\section*{Sugawara and coset central charges, and the $Z_k$ parafermions}

\subsection*{Premises and conventions}

I start from a compact simple Lie group $G$ of dimension $D$, whose Hermitian generators obey $[t^a,t^b]=if^{abc}t^c$. Repeated algebra indices are summed. I take the basis orthonormal in the invariant metric, so that $f^{abc}$ is totally antisymmetric, and I scale the metric so that the long roots have squared length 1. For SU($N$) this means $\mathrm{tr}\,t^at^b=\delta^{ab}/2$ in the fundamental representation. By Schur's lemma the Casimir operator $t^at^a$ is a number $C$ on each irreducible representation. In this normalisation its value on the adjoint representation is the dual Coxeter number $h^\vee$:
\begin{equation}\label{adj}
f^{acd}f^{bcd}=h^\vee\delta^{ab}.
\end{equation}
For SU($N$) the completeness relation $t^a_{ij}t^a_{i'j'}=\frac12(\delta_{ij'}\delta_{ji'}-\delta_{ij}\delta_{i'j'}/N)$ gives $C=(N^2-1)/(2N)$ in the fundamental representation, and $t^aXt^a=-X/(2N)$ for a traceless matrix $X$. Hence $[t^a,[t^a,X]]=2CX+X/N=NX$, so that $h^\vee=N$, while $D=N^2-1$.

My dynamical premise is a set of holomorphic currents $J^a(z)=\sum_nJ^a_nz^{-n-1}$ whose modes obey the affine algebra $G_k$ at a positive integer level $k$:
\begin{equation}\label{km}
[J^a_n,J^b_p]=if^{abc}J^c_{n+p}+\frac k2\,n\,\delta^{ab}\delta_{n+p,0}.
\end{equation}
I assume a positive definite inner product with $(J^a_n)^\dagger=J^a_{-n}$. A ground multiplet is an irreducible representation of the zero modes that is annihilated by all $J^a_n$ with $n>0$. The states I work with are finite combinations of negative modes acting on ground multiplets, so each is annihilated by $J^a_n$ for large enough $n$. The grade of such a product is minus the sum of its mode indices. The vacuum $|0\rangle$ is a normalised singlet ground multiplet. I also assume the state--field correspondence of conformal field theory.

\subsection*{The Sugawara generators}

I look for Virasoro generators that are bilinear in the currents, and define
\begin{equation}\label{S}
S_n=\sum_{q\le-1}J^a_qJ^a_{n-q}+\sum_{q\ge0}J^a_{n-q}J^a_q .
\end{equation}
In both sums the right-hand factor has a large positive index when $|q|$ is large. Finitely many terms therefore act on any given state, and I may shift summation indices.

I first compute $[J^b_p,S_n]$. The central term of \eqref{km} contributes at $q=-p$ and at $q=n+p$, each time with $\frac k2pJ^b_{n+p}$, which makes $kpJ^b_{n+p}$ in all. To collect the terms with structure constants I write
\begin{equation}
A_r=if^{bac}J^c_rJ^a_{n+p-r},\qquad B_r=if^{bac}J^a_{n+p-r}J^c_r .
\end{equation}
By the antisymmetry of $f^{bac}$, a term of the first sum in \eqref{S} gives $A_{q+p}-A_q$, and a term of the second gives $B_{q+p}-B_q$. On a given state $A_r$ vanishes for large negative $r$ and $B_r$ for large positive $r$, so both sums telescope:
\begin{equation}
[J^b_p,S_n]=kpJ^b_{n+p}+\sum_{r=0}^{p-1}(A_r-B_r).
\end{equation}
Here and below $\sum_{r=0}^{p-1}$ is empty for $p=0$ and stands for $-\sum_{r=p}^{-1}$ when $p<0$. Each difference is a commutator, whose central part drops out because $f^{baa}=0$. With \eqref{adj},
\begin{equation}
A_r-B_r=if^{bac}\,if^{cad}J^d_{n+p}=f^{bac}f^{dac}J^d_{n+p}=h^\vee J^b_{n+p}.
\end{equation}
This does not depend on $r$, so $[J^b_p,S_n]=(k+h^\vee)\,pJ^b_{n+p}$. The requirement that the currents transform as fields of weight 1 now fixes the normalisation:
\begin{equation}\label{LJ}
L_n=\frac{S_n}{k+h^\vee},\qquad [L_n,J^b_p]=-pJ^b_{n+p}.
\end{equation}
For $n\ne0$ the two factors in each term of \eqref{S} commute, and $S_0=J^a_0J^a_0+2\sum_{q>0}J^a_{-q}J^a_q$. It follows that $L_n^\dagger=L_{-n}$ and that $L_0$ is non-negative. For $n\ge-1$ every term of \eqref{S} ends in a mode of non-negative index, so $L_n|0\rangle=0$.

\subsection*{The central charge}

Next I commute $L_p$ with $S_n$, using \eqref{LJ} on each factor. With $P_r=J^a_rJ^a_{n+p-r}$ and $Q_r=J^a_{n+p-r}J^a_r$ I get
\begin{equation}
\begin{split}
[L_p,S_n]={}&-\sum_{q\le-1}\bigl(qP_{q+p}+(n-q)P_q\bigr)\\
&-\sum_{q\ge0}\bigl(qQ_{q+p}+(n-q)Q_q\bigr).
\end{split}
\end{equation}
I put $r=q+p$ in the first term of each bracket and $r=q$ in the second. The coefficients at a given $r$ then add to $(p-r)+(r-n)=p-n$. The shifted terms change from $P$ to $Q$ at $r=p$, whereas the ordering of $S_{n+p}$ changes at $r=0$. Restoring that ordering leaves a finite remainder:
\begin{equation}
[L_p,S_n]=(p-n)S_{n+p}+\sum_{r=0}^{p-1}(p-r)(P_r-Q_r).
\end{equation}
By \eqref{km}, $P_r-Q_r=\frac k2Dr\,\delta_{n+p,0}$. The sums of the first and second powers of the integers give $\sum_{r=0}^{p-1}(p-r)r=p(p^2-1)/6$ for either sign of $p$. Dividing by $k+h^\vee$, I obtain the Virasoro algebra
\begin{equation}\label{vir}
[L_p,L_n]=(p-n)L_{n+p}+\frac c{12}\,p(p^2-1)\,\delta_{n+p,0}
\end{equation}
with the Sugawara central charge
\begin{equation}\label{c}
c=\frac{k\dim G}{k+h^\vee}.
\end{equation}

On a ground multiplet with Casimir value $C$, every $S_n$ with $n>0$ vanishes and $S_0$ reduces to $J^a_0J^a_0$. Its states are therefore Virasoro primaries, meaning eigenstates of $L_0$ annihilated by all $L_n$ with $n>0$, and their weight is
\begin{equation}\label{h}
h=\frac{C}{k+h^\vee}.
\end{equation}
By \eqref{LJ} each mode $J^a_{-n}$ raises $L_0$ by $n$, so $L_0$ equals $h$ plus the grade. For SU($N$)$_1$ and its fundamental multiplet these formulas give
\begin{equation}\label{sun}
c=\frac{N^2-1}{N+1}=N-1,\qquad h=\frac{N-1}{2N}.
\end{equation}
For SU(2)$_k$ and a multiplet of spin $l/2$, with $C=l(l+2)/4$, they give
\begin{equation}\label{su2}
c=\frac{3k}{k+2},\qquad h=\frac{l(l+2)}{4(k+2)}.
\end{equation}

To find the allowed $l$, I introduce $E_n=J^1_n+iJ^2_n$, $F_n=J^1_n-iJ^2_n$ and $H_n=2J^3_n$, so that $E_n^\dagger=F_{-n}$. The $E_n$ commute among themselves, as do the $F_n$, and the rest of \eqref{km} reads
\begin{equation}\label{efh}
\begin{gathered}
[H_n,E_p]=2E_{n+p},\qquad [H_n,F_p]=-2F_{n+p},\\
[H_n,H_p]=2kn\,\delta_{n+p,0},\qquad [E_n,F_p]=H_{n+p}+kn\,\delta_{n+p,0}.
\end{gathered}
\end{equation}
I call the eigenvalue $m$ of $H_0$ the charge. Since $[F_1,E_{-1}]=k-H_0$, applying $E_{-1}$ to the normalised ground state with $m=l$ gives a state of squared norm $k-l$. Positivity then requires $0\le l\le k$.

\subsection*{Cosets}

Two extensions follow from the same algebra. First, a single current with no structure constant obeys \eqref{km} with $D=1$ and $h^\vee=0$. The derivation goes through unchanged and gives $c=1$ for this U(1) algebra. Second, for mutually commuting current algebras I add the Sugawara generators. The sum obeys \eqref{LJ} for every current and obeys \eqref{vir} with the sum of the central charges.

Now let $G'$ be a subgroup made of simple and U(1) factors. Suppose that the generators of a simple factor, normalised by my convention for that factor, are $\tau^i=R^{ia}t^a$ with $R^{ia}R^{ja}=x\,\delta^{ij}$. The currents $J'^i_n=R^{ia}J^a_n$ then obey \eqref{km} at level $xk$. For $G=\mathrm{SU}(N)$ the index $x$ can be read from
\begin{equation}\label{index}
\mathrm{tr}\,\tau^i\tau^j=\frac x2\,\delta^{ij}
\end{equation}
in the fundamental representation of $G$.

The currents of $G'$ have their own Sugawara generators $L'_n$, with central charge $c_{G'}$. By \eqref{LJ}, both $L_n$ and $L'_n$ have the commutator $-pJ'^i_{n+p}$ with $J'^i_p$. Their difference therefore commutes with these currents, and hence with the $L'_p$, which are built from them:
\begin{equation}
K_n=L_n-L'_n,\qquad [K_n,J'^i_p]=0,\qquad [K_n,L'_p]=0 .
\end{equation}
The cross terms in $[K_p+L'_p,K_n+L'_n]$ vanish, which leaves $[K_p,K_n]=[L_p,L_n]-[L'_p,L'_n]$. Inserting \eqref{vir} twice, I find that the $K_n$ obey the Virasoro algebra with
\begin{equation}\label{coset}
c_{G/G'}=c_G-c_{G'}.
\end{equation}
A state that is primary for both $L_n$ and $L'_n$ is primary for $K_n$, and its coset weight is the difference of the two weights. The squared norm of $K_{-2}|0\rangle$ is $c_{G/G'}/2$, so the coset central charge is non-negative. If it is zero, this state vanishes, and by the state--field correspondence so does the coset stress tensor. In that case $L_n=L'_n$.

\subsection*{The diagonal coset}

I take SU(2)$_k\times$SU(2)$_1$ and the subalgebra generated by the sum of the two currents. The two factors commute, so their central terms add and the sum has level $k+1$. From \eqref{su2} and \eqref{coset}, using $3k/(k+2)=3-6/(k+2)$,
\begin{equation}\label{min}
c=\frac{3k}{k+2}+1-\frac{3(k+1)}{k+3}=1-\frac{6}{(k+2)(k+3)} .
\end{equation}
For $k=1,2,3$ this is $1/2$, $7/10$ and $4/5$.

To obtain weights, I couple a ground multiplet of spin $l/2$ in the first factor to one of spin 0 or $1/2$ in the second, with total spin $l'/2$. In the first case $l'=l$ and the second factor has weight 0. In the second case $l'=l\pm1$ and it has weight $1/4$. Both cases are covered by the weight $(l-l')^2/4$. The coupled states are annihilated by all positive current modes, so they are coset primaries. With $r=l+1$ and $s=l'+1$ their weight is
\begin{equation}\label{kac}
\begin{split}
\Delta_{r,s}&=\frac{r^2-1}{4(k+2)}+\frac{(r-s)^2}{4}-\frac{s^2-1}{4(k+3)}\\
&=\frac{[(k+3)r-(k+2)s]^2-1}{4(k+2)(k+3)} .
\end{split}
\end{equation}
At $k=1$ this gives $\Delta_{1,1}=0$, $\Delta_{1,2}=1/16$ and $\Delta_{2,1}=1/2$. My construction covers $|r-s|\le1$. By the Friedan--Qiu--Shenker theorem, every unitary highest-weight representation with the central charge \eqref{min} has a weight of the form \eqref{kac}, with integers $1\le r\le k+1$ and $1\le s\le k+2$. I use this below as a check at $c=4/5$.

\subsection*{The parafermion coset}

Now I take SU(2)$_k$ and the U(1) generated by $J^3_n=H_n/2$. Its generators $L'_n$ are \eqref{S} with the single current $J^3$, divided by $k$. Equation \eqref{coset} gives
\begin{equation}\label{cpf}
c=\frac{3k}{k+2}-1=\frac{2(k-1)}{k+2}.
\end{equation}
A state of charge $m$ that is annihilated by all $H_n$ with $n>0$ is a U(1) primary of weight $(m/2)^2/k$. Every state of a ground multiplet is of this kind. Subtracting this weight from \eqref{su2}, I find the coset primaries
\begin{equation}\label{hpf}
h_{l,m}=\frac{l(l+2)}{4(k+2)}-\frac{m^2}{4k},\qquad 0\le l\le k,\quad |m|\le l,\quad l-m\ \text{even}.
\end{equation}

To exhibit the $Z_k$ structure I consider the states $E_{-1}^r|0\rangle$, of grade $r$ and charge $2r$. Commuting $F_1$ through the product gives
\begin{equation}
F_1E_{-1}^r|0\rangle=\sum_{j=0}^{r-1}(k-2j)\,E_{-1}^{r-1}|0\rangle=r(k-r+1)E_{-1}^{r-1}|0\rangle .
\end{equation}
By induction the squared norm is $r!\,k!/(k-r)!$ for $0\le r\le k$, and the state vanishes for $r>k$. For $n>0$ the commutators of $H_n$ and $L_n$ with $E_{-1}$ are multiples of $E_{n-1}$, which commutes with $E_{-1}$ and annihilates the vacuum. These states are therefore coset primaries, with weight
\begin{equation}\label{psi}
h_r=r-\frac{r^2}{k}=\frac{r(k-r)}{k}.
\end{equation}

Because the U(1) modes commute with the $K_n$, the field that creates such a state factorises into a U(1) vertex operator and a coset field $\psi_r$ of weight $h_r$. The full field is the $r$th power of the current $E(z)=\sum_nE_nz^{-n-1}$. Since the $E_n$ commute, products of these powers are regular and their exponents add. For $r+r'\le k$, scale covariance then fixes the leading term of the coset product:
\begin{equation}
\psi_r(z)\psi_{r'}(0)\propto z^{\,h_{r+r'}-h_r-h_{r'}}\psi_{r+r'}(0)=z^{-2rr'/k}\,\psi_{r+r'}(0).
\end{equation}
The field $\psi_k$ has weight zero. On a normalised primary of weight $h$, the state made by $K_{-1}$ has squared norm $2h$, so the derivative of $\psi_k$ vanishes and I identify it with the identity. The index $r$ thus adds modulo $k$, which makes the $\psi_r$ the $Z_k$ parafermions. At $k=2$ I have $c=1/2$, $h_1=1/2$ and $\psi_1(z)\psi_1(0)\propto1/z$, the product of a free real fermion.

\subsection*{The spin-3 current}

I now look for a coset primary of weight 3 among the states of charge zero built on the vacuum. Ordering the modes as $H$, $E$, $F$, I find that those of grade 3 are spanned by
\begin{equation}
\begin{aligned}
u_1&=H_{-3}|0\rangle, & u_2&=H_{-2}H_{-1}|0\rangle, & u_3&=H_{-1}^3|0\rangle,\\
u_4&=H_{-1}E_{-1}F_{-1}|0\rangle, & u_5&=E_{-2}F_{-1}|0\rangle, & u_6&=E_{-1}F_{-2}|0\rangle .
\end{aligned}
\end{equation}
Those of grade 2 are spanned by $v_1=H_{-2}|0\rangle$, $v_2=H_{-1}^2|0\rangle$ and $v_3=E_{-1}F_{-1}|0\rangle$. I move $H_1$ and $L_1$ to the right with \eqref{efh} and \eqref{LJ} until they reach the vacuum. For $W=\sum_ia_iu_i$ the result is
\begin{equation}
\begin{aligned}
H_1W&=(2ka_2+2a_6)v_1+(6ka_3+2a_4)v_2+(2ka_4+2a_5-2a_6)v_3,\\
L_1W&=(3a_1+a_6)v_1+(2a_2+a_4)v_2+(2a_5+2a_6)v_3 .
\end{aligned}
\end{equation}
I set all six coefficients to zero and choose $a_3=2$. Five of the equations give in turn $a_4=-6k$, $a_2=3k$, $a_6=-3k^2$, $a_1=k^2$ and $a_5=3k^2$. The remaining one, $2ka_4+2a_5-2a_6=0$, is then satisfied, and
\begin{equation}\label{W}
W=k^2u_1+3ku_2+2u_3-6ku_4+3k^2(u_5-u_6).
\end{equation}

From $[L_1,H_n]=-nH_{n+1}$ it follows by induction that $H_nW=0$ for all $n>0$. The state $L_2W$ has grade 1 and charge zero, so it is a multiple of $H_{-1}|0\rangle$. That multiple is zero, because $H_1L_2W=(L_2H_1+H_3)W=0$ whereas $H_1H_{-1}|0\rangle=2k|0\rangle$. Commutators of $L_1$ and $L_2$ generate all higher $L_n$, so $W$ is primary. Its U(1) weight is zero, and therefore $K_0W=3W$.

It remains to find out whether $W$ is a nonzero state. It is orthogonal to $u_1,\dots,u_4$, since each of these begins with a negative mode of $H$. It is also orthogonal to $u_5+u_6=L_{-1}v_3$, since $L_1W=0$. Hence $\langle W|W\rangle=6k^2\langle u_5|W\rangle$.

From \eqref{efh} I have $H_3u_5=2k|0\rangle$ and $H_1u_5=2v_3$, and the overlaps of $v_3$ with $v_1$, $v_2$, $v_3$ are $2k$, $4k$, $k(k+2)$. These give the overlaps of $u_5$ with $u_1,\dots,u_4$. The last two follow from $F_2u_5=(2k+2)F_{-1}|0\rangle$ and $F_2u_6=2F_{-1}|0\rangle$, where $F_{-1}|0\rangle$ has squared norm $k$. In the order $i=1,\dots,6$,
\begin{equation}
\langle u_5|u_i\rangle=2k,\quad 4k,\quad 8k,\quad 2k(k+2),\quad 2k(k+1),\quad 2k .
\end{equation}
With the coefficients of \eqref{W} this yields $\langle u_5|W\rangle=2k(3k^3-5k^2-6k+8)$, and factorising the cubic gives
\begin{equation}
\langle W|W\rangle=12k^3(k-1)(k-2)(3k+4).
\end{equation}
The state vanishes at $k=1$ and $k=2$ and has positive norm for every $k\ge3$. Its field is holomorphic and of weight 3, so it is a conserved current $W(z)$ of spin 3, which first appears at $k=3$.

At that level \eqref{cpf} gives $c=4/5$, the same value as \eqref{min} at $k=3$. The nonzero weights in \eqref{hpf} are $h_{1,\pm1}=h_{2,\pm2}=1/15$, $h_{2,0}=2/5$ and $h_{3,\pm1}=2/3$, and the last is also the weight \eqref{psi} of $\psi_1$ and $\psi_2$. Evaluating \eqref{kac} at $k=3$, I find
\begin{equation}
\Delta_{3,3}=\frac1{15},\qquad \Delta_{2,1}=\frac25,\qquad \Delta_{1,3}=\frac23,\qquad \Delta_{4,1}=3 .
\end{equation}
These parafermion weights and the weight of $W$ thus all lie in the set that unitarity allows.

The central charges of the two cosets cross only at $k=3$, where $c=4/5$: the diagonal coset stays below 1, while the parafermion value, always one unit below that of SU(2)$_k$, rises from 0 at $k=1$, reaches 1 at $k=4$ and tends to 2. I plot \eqref{su2}, \eqref{min} and \eqref{cpf} as continuous curves against the level $k$, although only integer levels occur.

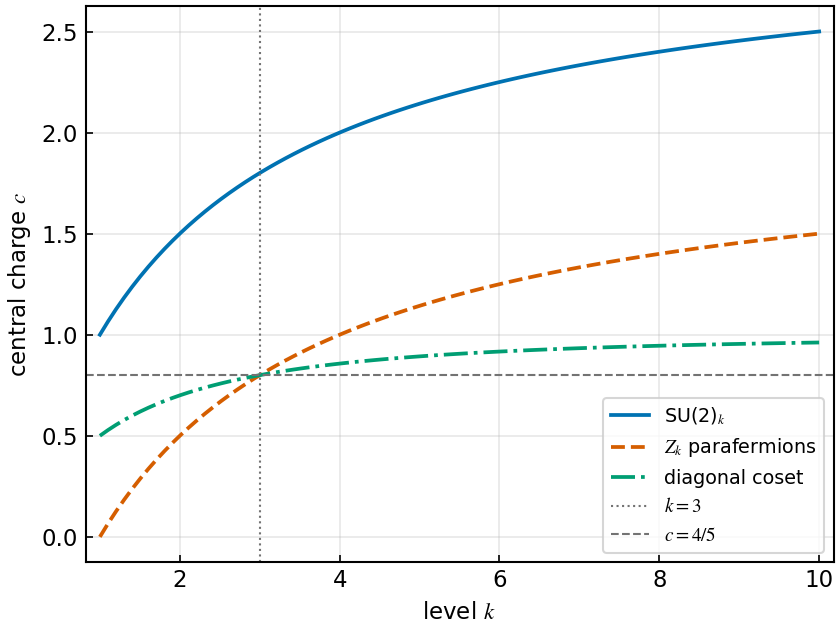

\subsection*{From the central charge to the entropy}

For a quantum chain I assume two commuting copies of the current algebra, one for each direction of motion, with the same velocity $v$ and the same $c$. A ring of circumference $\ell$ is mapped to the plane by $z=e^{2\pi w/\ell}$, whose Schwarzian derivative is $-2\pi^2/\ell^2$. The transformation law of the stress tensor adds $c/12$ times this derivative, which shifts each of $L_0$ and $\bar L_0$ by $-c/24$. The Hamiltonian and its vacuum energy are
\begin{equation}
\mathcal H=\frac{2\pi\hbar v}{\ell}\Bigl(L_0+\bar L_0-\frac c{12}\Bigr),\qquad \epsilon_0(\ell)=-\frac{\pi c\hbar v}{6\ell}.
\end{equation}
At temperature $T$, a ring of length $\Lambda$ is a Euclidean torus with sides $\Lambda$ and $\ell_T=\hbar v/(k_BT)$. I assume that the partition function $Z$ is invariant under exchange of the two sides. For $\Lambda/\ell_T\to\infty$ the vacuum of the ring of circumference $\ell_T$ dominates, and $\ln Z/\Lambda\to-\epsilon_0(\ell_T)/(\hbar v)=\pi c/(6\ell_T)$. The free energy and entropy per length are then
\begin{equation}\label{ent}
\phi=-\frac{\pi c\,(k_BT)^2}{6\hbar v},\qquad \sigma=-\frac{\partial\phi}{\partial T}=\frac{\pi c\,k_B^2T}{3\hbar v}.
\end{equation}

\subsection*{Numerical illustration: an SU(6) chain in an optical lattice}

I take a model of a Yb-173 chain: fermionic atoms of mass $M=173$ amu, with an assumed number $N=6$ of internal states and one atom per site. The hopping $t_h$ and the on-site repulsion $U$ are assumed to be independent of the internal state. I assume a lattice spacing $d=250$ nm and the values $t_h=0.1\,\epsilon_R$ and $U=2\,\epsilon_R$, where $\epsilon_R=\pi^2\hbar^2/(2Md^2)$ is the recoil energy. All numbers below are this model's.

Two neighbours in a symmetric internal state cannot share a site, by the Pauli principle. In an antisymmetric internal state they couple, with an amplitude of magnitude $2t_h$, to the even combination of the two doubly occupied sites, and their energy shifts by $-4t_h^2/U$ at second order. With $\Pi_{j,j+1}$ the exchange of internal states, the projector on antisymmetric states is $(1-\Pi_{j,j+1})/2$. To this order the Hamiltonian is
\begin{equation}
\mathcal H=J_{\rm ex}\sum_j(\Pi_{j,j+1}-1),\qquad J_{\rm ex}=\frac{2t_h^2}{U}.
\end{equation}
This is Sutherland's chain. I take as premises its known low-energy description for $J_{\rm ex}>0$, the SU($N$)$_1$ theory, and its Bethe-ansatz velocity $v=2\pi J_{\rm ex}d/(N\hbar)$. I also assume that the chain is infinite and that this description holds at the temperature considered. Equations \eqref{sun} and \eqref{ent} then give the entropy per site
\begin{equation}\label{site}
\frac{\sigma d}{k_B}=\frac{N(N-1)}{6}\,\frac{k_BT}{J_{\rm ex}} .
\end{equation}

For $N=6$ the central charge is 5, and I can locate the $Z_3$ parafermions inside it. I label the six states by a doublet index and a triplet index. The SU(2) generators act as the identity on the triplet index, so \eqref{index} gives level 3. The SU(3) generators act as the identity on the doublet index and have level 2. By \eqref{c} their central charges are $9/5$ and $16/5$, which add to 5. The remaining coset has $c=0$, so the stress tensor is the sum of these two. Splitting SU(2)$_3$ into U(1) and parafermions, I get
\begin{equation}
c=1+\frac45+\frac{16}5=5,\qquad h=\frac1{12}+\frac1{15}+\frac4{15}=\frac5{12}.
\end{equation}
The terms belong to U(1), the $Z_3$ parafermions and SU(3)$_2$, in that order. The second sum is the weight of the fundamental multiplet, assembled from $m^2/(4k)$, \eqref{hpf} and \eqref{h}, and it agrees with \eqref{sun}. Since the chain contains SU(2)$_3$ currents, it also contains the spin-3 current \eqref{W}.

The assumed parameters give $\epsilon_R/k_B=221$ nK, $J_{\rm ex}/k_B=2.21$ nK and $v=0.0759$ mm/s. At $T=0.1$ nK the ratio $k_BT/J_{\rm ex}$ is 0.0452, and the thermal length $\ell_T$ is 23.2 lattice spacings. Equation \eqref{site} gives an entropy of $0.226\,k_B$ per atom. Because \eqref{ent} is linear in $c$, this divides into $0.0452\,k_B$ from the U(1) current, $0.145\,k_B$ from SU(3)$_2$, and $0.0361\,k_B$, or $4/25$ of the total, from the $Z_3$ parafermions.